# Diagonal potentials and adiabatic correlation for a $^3P$ atom with a linear partner

## The model

An atom in a $^3P$ term has orbital angular momentum $L=1$ and spin $S=1$, and therefore nine electronic states. It approaches a closed-shell linear molecule along the molecular axis $z$. The distance between them is $R$, and the bond lengths of the molecule are held fixed. We seek the diagonal potential of each fine-structure state, and the thermal fraction of atoms that a slow approach delivers to the lower electrostatic surface.

Angular momenta are in units of $\hbar$. The eigenvalues of $L_z$ and $S_z$ are $\Lambda$ and $M$, and the product states carry a round bracket, $|\Lambda,M)$. The eigenstates of $\mathbf J^2$ and $J_z$, with $\mathbf J=\mathbf L+\mathbf S$, are $|j,\Omega\rangle$, where $j=0,1,2$ and $\Omega=\Lambda+M$. Both sets are taken to be independent of $R$.

The electrostatic interaction $V$ does not act on the spin. Axial symmetry makes it diagonal in $\Lambda$, and reflection in a plane containing the axis gives $\Lambda=+1$ and $\Lambda=-1$ the same energy. There are thus two surfaces: $V_\Sigma(R)$ for the three states with $\Lambda=0$, and $V_\Pi(R)$ for the six with $\Lambda=\pm1$. Both vanish at infinite separation. With $P$ the projector on $\Lambda=0$,

$$V=V_\Pi+\Delta\,P,\qquad \Delta=V_\Sigma-V_\Pi,\qquad P=1-L_z^2 .$$

The spin-orbit operator is taken to be that of the free atom at every $R$, so that $H_{\rm so}|j,\Omega\rangle=E_j|j,\Omega\rangle$. The order of the levels is called *normal* if $E_0<E_1<E_2$ and *inverted* if $E_2<E_1<E_0$. In $LS$ coupling, Hund's third rule assigns the normal order to a $p^2$ atom such as C and the inverted order to a $p^4$ atom such as O. The electronic Hamiltonian is

$$H=V_\Pi+H_{\rm so}+\Delta\,P. \tag{1}$$

Each term commutes with $J_z$, so $H$ splits into blocks of fixed $\Omega$. A rotation by $\pi$ about the $x$ axis leaves $H_{\rm so}$ and $L_z^2$ unchanged and reverses $\Omega$. We therefore treat $\Omega\ge0$ and count each state with $\Omega>0$ twice. Eigenvalues $\varepsilon$ are measured from $V_\Pi$.

The **diagonal potential** of a state is

$$V_{j\Omega}=\langle j,\Omega|V|j,\Omega\rangle=w_{j\Omega}V_\Sigma+(1-w_{j\Omega})V_\Pi, \tag{2}$$

where $w_{j\Omega}=\langle j,\Omega|P|j,\Omega\rangle$ is its $\Sigma$ weight. The diagonal element of $H$ is $E_j+V_{j\Omega}$.

Far from the partner, each state of level $j$ has the thermal probability $b_j/Q$, with

$$b_j=e^{-E_j/kT},\qquad Q=b_0+3b_1+5b_2 .$$

The approach ends where $|\Delta|$ is much larger than the fine-structure splittings, and the surface that is lower there is taken to be the reactive one. In *adiabatic* passage the system follows one eigenvector of $H$ continuously. The fraction arriving on the reactive surface is called $F_\Pi$ when the final $\Delta$ is positive and $F_\Sigma$ when it is negative. These two fractions belong to different arrangements of the surfaces.

## Route A: build the states and diagonalise

### A1. The coupled states

The state of highest projection is $|2,2\rangle=|1,1)$. The others follow from $J_-=L_-+S_-$ and the rule

$$J_-|j,\Omega\rangle=\sqrt{j(j+1)-\Omega(\Omega-1)}\;|j,\Omega-1\rangle .$$

For a unit angular momentum, each of the steps $1\to0$ and $0\to-1$ carries the factor $\sqrt2$.

> **Predict.** Lower $|1,1)$ once. What share of the resulting state has $\Lambda=0$?

The share is one half, because $L_-$ and $S_-$ contribute with equal amplitudes. The orthogonal combination in the same block is the top state of $j=1$:

$$|2,1\rangle=\frac{|1,0)+|0,1)}{\sqrt2},\qquad |1,1\rangle=\frac{|1,0)-|0,1)}{\sqrt2}.$$

> **Predict.** Lower both states again. In which of them does $|0,0)$ drop out?

Each of the two terms produces $|0,0)$ once. The contributions add for $j=2$ and cancel for $j=1$:

$$|2,0\rangle=\frac{|1,-1)+2\,|0,0)+|-1,1)}{\sqrt6},\qquad |1,0\rangle=\frac{|1,-1)-|-1,1)}{\sqrt2}.$$

The remaining state with $\Omega=0$ is fixed, up to a phase, by orthogonality to these two:

$$|0,0\rangle=\frac{|1,-1)-|0,0)+|-1,1)}{\sqrt3}.$$

### A2. The matrix of the potential

The weight $w_{j\Omega}$ is the square of the coefficient of the term with $\Lambda=0$. Equation (2) then gives the diagonal potentials.

| $(j,\Omega)$ | $w_{j\Omega}$ | $V_{j\Omega}$ |
|---|---|---|
| (2,2) | 0 | $V_\Pi$ |
| (2,1) | 1/2 | $(V_\Sigma+V_\Pi)/2$ |
| (1,1) | 1/2 | $(V_\Sigma+V_\Pi)/2$ |
| (2,0) | 2/3 | $(2V_\Sigma+V_\Pi)/3$ |
| (1,0) | 0 | $V_\Pi$ |
| (0,0) | 1/3 | $(V_\Sigma+2V_\Pi)/3$ |

An off-diagonal element of $P$ within a block is the product of two such coefficients. Hence

$$\langle2,1|V|1,1\rangle=-\frac{\Delta}{2},\qquad \langle2,0|V|0,0\rangle=-\frac{\sqrt2}{3}\,\Delta .$$

The states $|2,2\rangle$ and $|1,0\rangle$ are annihilated by $P$. They are eigenvectors of $H$ at every $R$, with pure $\Pi$ character and with $\varepsilon=E_2$ and $\varepsilon=E_1$. Since $|1,0\rangle$ is coupled to no other state, a crossing of its energy with another level transfers no population.

### A3. The two coupled pairs

Two pairs remain: $j=1,2$ in the block $\Omega=1$, and $j=0,2$ in the block $\Omega=0$. In either pair, label the lower atomic level $a$ and the upper one $b$, so that $\delta=E_b-E_a>0$. Both pairs have the form

$$H-V_\Pi=\begin{pmatrix}E_a+w_a\Delta& s\Delta\\ s\Delta&E_b+w_b\Delta\end{pmatrix},\qquad w_a+w_b=1,\quad s=-\sqrt{w_aw_b}. \tag{3}$$

> **Predict.** For $\Omega=0$ the diagonal elements have the slopes 1/3 and 2/3 as functions of $\Delta$, so they cross. Do the eigenvalues cross too?

Put $d=w_b-w_a$, so that $d^2+4s^2=1$. The quadratic characteristic equation gives

$$\varepsilon_\pm=\tfrac12\,(E_a+E_b+\Delta\pm G), \tag{4}$$

$$G^2=(\delta+d\Delta)^2+4s^2\Delta^2=(\Delta+d\delta)^2+4s^2\delta^2 .$$

The last form shows that the gap $G$ is at least $2|s|\delta$. This minimum equals $\delta$ for $\Omega=1$ and $2\sqrt2\,\delta/3$ for $\Omega=0$, so the eigenvalues do not cross. At $\Delta=0$ they are $\varepsilon_-=E_a$ and $\varepsilon_+=E_b$. An atom that starts in $a$ thus stays on the lower branch, and one that starts in $b$ stays on the upper branch.

> **Predict.** Which branch becomes a pure $\Sigma$ state at large positive $\Delta$?

Since $\partial(H-V_\Pi)/\partial\Delta=P$, the Hellmann–Feynman theorem gives the $\Sigma$ weight of an eigenvector as the slope of its eigenvalue:

$$p_\pm=\frac{\partial\varepsilon_\pm}{\partial\Delta}=\frac12\left(1\pm\frac{\Delta+d\delta}{G}\right). \tag{5}$$

The ratio in the bracket tends to $+1$ as $\Delta\to+\infty$, so the upper branch becomes $\Sigma$ and the lower branch $\Pi$. It tends to $-1$ as $\Delta\to-\infty$, and the characters are exchanged. In both cases the lower atomic level of each pair goes to the lower surface.

### A4. Counting the arrivals

> **Predict.** For inverted levels and $\Delta>0$, all five states of $j=2$ reach $\Pi$. That surface holds six states. Which is the sixth?

It is $|1,0\rangle$, which has no $\Sigma$ component at any distance. Applying A3 to each order of the levels and each sign of $\Delta$ gives the full correlation.

| $(j,\Omega)$ | States | Inverted, $\Delta>0$ | Inverted, $\Delta<0$ | Normal, $\Delta>0$ | Normal, $\Delta<0$ |
|---|---|---|---|---|---|
| (2,2) | 2 | $\Pi$ | $\Pi$ | $\Pi$ | $\Pi$ |
| (2,1) | 2 | $\Pi$ | $\Sigma$ | $\Sigma$ | $\Pi$ |
| (2,0) | 1 | $\Pi$ | $\Sigma$ | $\Sigma$ | $\Pi$ |
| (1,1) | 2 | $\Sigma$ | $\Pi$ | $\Pi$ | $\Sigma$ |
| (1,0) | 1 | $\Pi$ | $\Pi$ | $\Pi$ | $\Pi$ |
| (0,0) | 1 | $\Sigma$ | $\Pi$ | $\Pi$ | $\Sigma$ |

We add the thermal probabilities of the states that reach the lower surface. For an inverted atom with $\Pi$ lower, and with the energy zero at $E_2$,

$$F_\Pi^{\rm inv}=\frac{5+e^{-E_1/kT}}{5+3e^{-E_1/kT}+e^{-E_0/kT}}. \tag{6}$$

The other three columns give

$$F_\Sigma^{\rm inv}=\frac{3b_2}{Q},\qquad F_\Pi^{\rm nor}=\frac{b_0+3b_1+2b_2}{Q},\qquad F_\Sigma^{\rm nor}=\frac{b_0+2b_1}{Q}. \tag{7}$$

## Route B: tensor symmetry, traces and poles

This route starts again from (1) and (2), and uses neither the coupled states of A1 nor the eigenvalues (4).

### B1. The dependence on $\Omega$

Since $\mathbf L^2=2$ throughout the term, the projector can be written

$$P=\tfrac13-\left(L_z^2-\tfrac13\mathbf L^2\right).$$

The first part is a scalar. The bracket is the zero component of a tensor of rank two under the rotations generated by $\mathbf J$.

> **Predict.** How many unknown constants are needed for all the diagonal elements within one level $j$?

One constant suffices. By the Wigner–Eckart theorem, the matrix elements of a rank-two tensor within a level are proportional to those of the rank-two tensor built from $\mathbf J$. Its zero component is proportional to $3J_z^2-\mathbf J^2$, so

$$w_{j\Omega}=\tfrac13+c_j\left[3\Omega^2-j(j+1)\right]. \tag{8}$$

A level with $j=0$ has no rank-two expectation value, which gives $w_{00}=1/3$ at once.

### B2. Fixing the constants by traces

The trace of $P$ over a block does not depend on the basis. In the product basis it counts the states with $\Lambda=0$, which must have $M=\Omega$.

> **Predict.** What are the traces for $\Omega=2$, 1 and 0?

They are 0, 1 and 1, because $M$ can be 1 or 0 but cannot be 2. The block $\Omega=2$ consists of one state, with $j=2$. Therefore $w_{22}=1/3+6c_2=0$ and $c_2=-1/18$. Equation (8) now gives

$$w_{21}=\tfrac13+\tfrac{3}{18}=\tfrac12,\qquad w_{20}=\tfrac13+\tfrac{6}{18}=\tfrac23 .$$

The trace for $\Omega=1$ requires $w_{21}+w_{11}=1$, so $w_{11}=1/2$. By (8) this equals $1/3+c_1$, whence $c_1=1/6$ and

$$w_{10}=\tfrac13-\tfrac26=0 .$$

The trace for $\Omega=0$ has not been used, and it is satisfied: $2/3+0+1/3=1$. Inserting the weights in (2) gives

$$V_{22}=V_{10}=V_\Pi,\qquad V_{21}=V_{11}=\frac{V_\Sigma+V_\Pi}{2},$$

$$V_{20}=\frac{2V_\Sigma+V_\Pi}{3},\qquad V_{00}=\frac{V_\Sigma+2V_\Pi}{3}.$$

### B3. An equation with two poles

For a projector, $w_{j\Omega}$ is the squared norm of $P|j,\Omega\rangle$. The states (2,2) and (1,0), with zero weight, are therefore annihilated by $P$ and stay pure $\Pi$ states.

In each of the blocks $\Omega=1$ and $\Omega=0$ the projector has rank one: $P=|u\rangle\langle u|$, with $|u\rangle=|0,\Omega)$. The components $u_j=\langle j,\Omega|u\rangle$ obey $|u_j|^2=w_{j\Omega}$. Two levels have nonzero weight in each block, and we call them $a$ and $b$, with $E_a<E_b$. An eigenvector with components $\psi_j$ satisfies

$$(\varepsilon-E_j)\,\psi_j=\Delta\,u_j\,\langle u|\psi\rangle,\qquad j=a,b .$$

Let $\Delta\ne0$. If $\langle u|\psi\rangle$ vanished, one of the two components would have to vanish, because $E_a\ne E_b$. Orthogonality to $u$ would then remove the other. Hence the right side is nonzero, $\varepsilon$ differs from both atomic levels, and $\psi_j\propto u_j/(\varepsilon-E_j)$. Forming $\langle u|\psi\rangle$ from these components and cancelling it gives

$$g(\varepsilon)\equiv\frac{w_a}{\varepsilon-E_a}+\frac{w_b}{\varepsilon-E_b}=\frac1\Delta . \tag{9}$$

> **Predict.** The derivative $g'$ is negative wherever it is defined. Where do the two roots of (9) lie for $\Delta>0$?

Below $E_a$, the function falls from 0 to $-\infty$. Between the poles it falls from $+\infty$ to $-\infty$, and above $E_b$ it falls from $+\infty$ to 0. For positive $\Delta$ there is thus an *inner* root between the poles and an *outer* root above $E_b$. As $\Delta\to0^+$, each root approaches a pole from above. The inner root therefore starts at $E_a$ and the outer root at $E_b$.

For negative $\Delta$ each root starts just below a pole. The outer root now starts at $E_a$ and moves downward, while the inner root starts at $E_b$. For either sign a pole separates the two roots, so they cannot meet.

### B4. The character of the roots

> **Predict.** As $|\Delta|$ grows, one root stays trapped between the poles and the other escapes. Which is the $\Sigma$ state?

The $\Sigma$ weight follows from the components found in B3:

$$p=\frac{|\langle u|\psi\rangle|^2}{\langle\psi|\psi\rangle}=\frac{g(\varepsilon)^2}{-g'(\varepsilon)} .$$

As $|\Delta|\to\infty$, the inner root tends to the zero of $g$, which is $\varepsilon_*=w_bE_a+w_aE_b$. There $g'$ is finite and nonzero, so $p\to0$ and the state becomes $\Pi$. The outer root moves to infinity, where $\varepsilon g\to1$ and $\varepsilon^2g'\to-1$. Hence $p\to1$, and the escaping root is the $\Sigma$ state.

Each of the blocks $\Omega=+1,-1,0$ thus sends one state to $\Sigma$. It comes from the highest level of nonzero weight if $\Delta>0$, and from the lowest if $\Delta<0$.

For inverted levels and $\Delta>0$, these are $j=1$ for $\Omega=\pm1$ and $j=0$ for $\Omega=0$. All other states reach $\Pi$, so

$$F_\Pi^{\rm inv}=1-\frac{2b_1+b_0}{Q}=\frac{5b_2+b_1}{Q},$$

which is (6) when $E_2=0$. For normal levels and $\Delta>0$, all three $\Sigma$ states come from $j=2$, so $F_\Pi^{\rm nor}=1-3b_2/Q$. For $\Delta<0$ the lowest levels supply the $\Sigma$ states, giving $F_\Sigma^{\rm inv}=3b_2/Q$ and $F_\Sigma^{\rm nor}=(b_0+2b_1)/Q$. These are the three fractions (7).

## The result in a model of C($^3P$) + H$_2$

Consider a model of a carbon atom meeting a hydrogen molecule in a process gas, with energies quoted as wavenumbers. Its levels are normal, with $E_0=0$ and the assumed values $E_1$ = 16 cm⁻¹ and $E_2$ = 43 cm⁻¹. At an assumed splitting $\Delta$ = 500 cm⁻¹, equations (4) and (5) give the following energies and weights. The four energies of the coupled pairs are also the roots of (9).

| Initial $(j,\Omega)$ | $\varepsilon$ in cm⁻¹ | $\Sigma$ weight |
|---|---|---|
| (0,0) | 13.5 | 0.0015 |
| (1,0) | 16.0 | 0 |
| (1,1) | 29.1 | 0.0007 |
| (2,2) | 43.0 | 0 |
| (2,0) | 529.5 | 0.9985 |
| (2,1) | 529.9 | 0.9993 |

The states (1,1) and (2,1) have the same diagonal potential, yet they end on different surfaces. The order of their atomic levels decides which goes where.

Positive and negative $\Delta$ are compared in the plot, which follows the six eigenvalues of the carbon model at fixed $E_1$ = 16 cm⁻¹ and $E_2$ = 43 cm⁻¹, each labelled by its initial $(j,\Omega)$. The slope of a curve is its $\Sigma$ weight, so the branches that become $\Sigma$ are (2,0) and (2,1), which rise for $\Delta>0$, and (0,0) and (1,1), which fall for $\Delta<0$. On each side the other member of each coupled pair levels off as a $\Pi$ state, while (1,0) and (2,2) stay flat throughout.

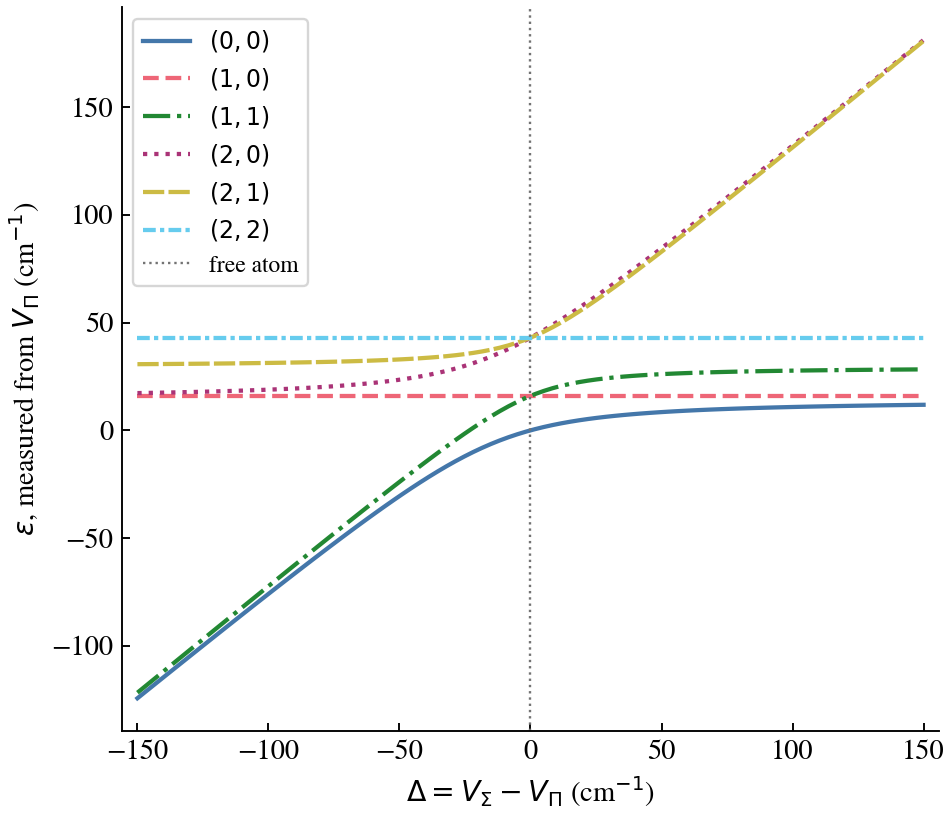

For an inverted, oxygen-like model take $E_2=0$ and the assumed values $E_1$ = 160 cm⁻¹ and $E_0$ = 230 cm⁻¹. Equations (6) and (7) give these adiabatic fractions for the two models.

| $T$ in K | $F_\Pi^{\rm nor}$ | $F_\Sigma^{\rm nor}$ | $F_\Pi^{\rm inv}$ | $F_\Sigma^{\rm inv}$ |
|---|---|---|---|---|
| 10 | 0.995 | 0.916 | 1.000 | 0.600 |
| 100 | 0.734 | 0.426 | 0.956 | 0.562 |
| 300 | 0.689 | 0.364 | 0.813 | 0.446 |

> **Predict.** Which of the four fractions does not tend to 1 as $T\to0$?

It is $F_\Sigma^{\rm inv}$, which tends to 3/5: the two states with $\Omega=\pm2$ belong to the ground level but remain $\Pi$. As $T\to\infty$, all $b_j$ become equal. Then $F_\Pi\to2/3$ and $F_\Sigma\to1/3$ for either order.

## What each route assumes

**Both routes** assume the Hamiltonian (1). This means one isolated $^3P$ term, a closed-shell partner, collinear geometry with a fixed axis, and a basis and spin-orbit operator that do not change with $R$. The fixed axis and collinear geometry conserve $\Omega$. The diagonal potentials need neither the values of the $E_j$ nor any premise about the motion. The fractions need thermal initial populations, distinct levels in the stated order, a large final $|\Delta|$ and adiabatic passage. Neither route imposes an interval rule on the $E_j$.

**Route A** uses the explicit coupling of $L=1$ with $S=1$ and a choice of phases. Reversing the sign of a basis state can reverse $s$, which leaves (4) and (5) unchanged. Its solution in closed form rests on the reduction to $2\times2$ matrices, and its correlation rests on $s\delta\ne0$, which keeps the gap open.

**Route B** needs no phase convention. It assumes that the atomic states have definite $j$, so that the Wigner–Eckart theorem applies. It also uses the fact that no block contains more than one state with $\Lambda=0$, which makes the perturbation of rank one. Its correlation rests on two distinct poles with positive weights.

**Adiabatic passage** is a premise about the motion, which the matrix (3) turns into a condition on the speed. Its eigenvectors are $(\cos\theta,-\sin\theta)$ and $(\sin\theta,\cos\theta)$, with

$$\tan2\theta=\frac{2s\Delta}{\delta+d\Delta},\qquad \frac{\partial\theta}{\partial\Delta}=\frac{s\delta}{G^2}.$$

Along a trajectory $R(t)$, the non-adiabatic coupling between them has the magnitude $\hbar|\dot\theta|$. The premise is that $\xi=\hbar|\dot\theta|/G\ll1$ for both pairs. For an assumed form $\Delta\propto e^{-R/\ell}$ and a constant speed $v$, the pair with $\Omega=1$ has

$$\xi=\frac{\hbar v}{2\ell}\,\frac{\delta\,|\Delta|}{(\delta^2+\Delta^2)^{3/2}},\qquad \xi_{\max}=\frac{\hbar v}{3\sqrt3\,\ell\,\delta},$$

with the maximum at $|\Delta|=\delta/\sqrt2$.

In the carbon model this pair has $\delta$ = 27 cm⁻¹. Take an assumed range $\ell$ = 0.5 Å, masses of 12 and 2 amu with reduced mass $\mu$, and $v=\sqrt{2kT/\mu}$. Then $\xi_{\max}$ is 0.24 at 10 K and 1.3 at 300 K. The second value exceeds 1, so the carbon model does not meet the premise at that thermal speed. Its tabulated fractions are those of the slow limit.

> **Predict.** Suppose instead that the passage is sudden, so that the electronic state has no time to change. What fraction is found on $\Pi$?

Each state is then found on $\Pi$ with probability $1-w_{j\Omega}$. The bracket in (8) sums to zero over the $2j+1$ states of a level, so the mean $\Sigma$ weight of each level is 1/3. The sudden fraction on $\Pi$ is therefore 2/3 at every temperature and for either order of the levels. The temperature dependence of (6) and (7) thus comes from adiabatic following.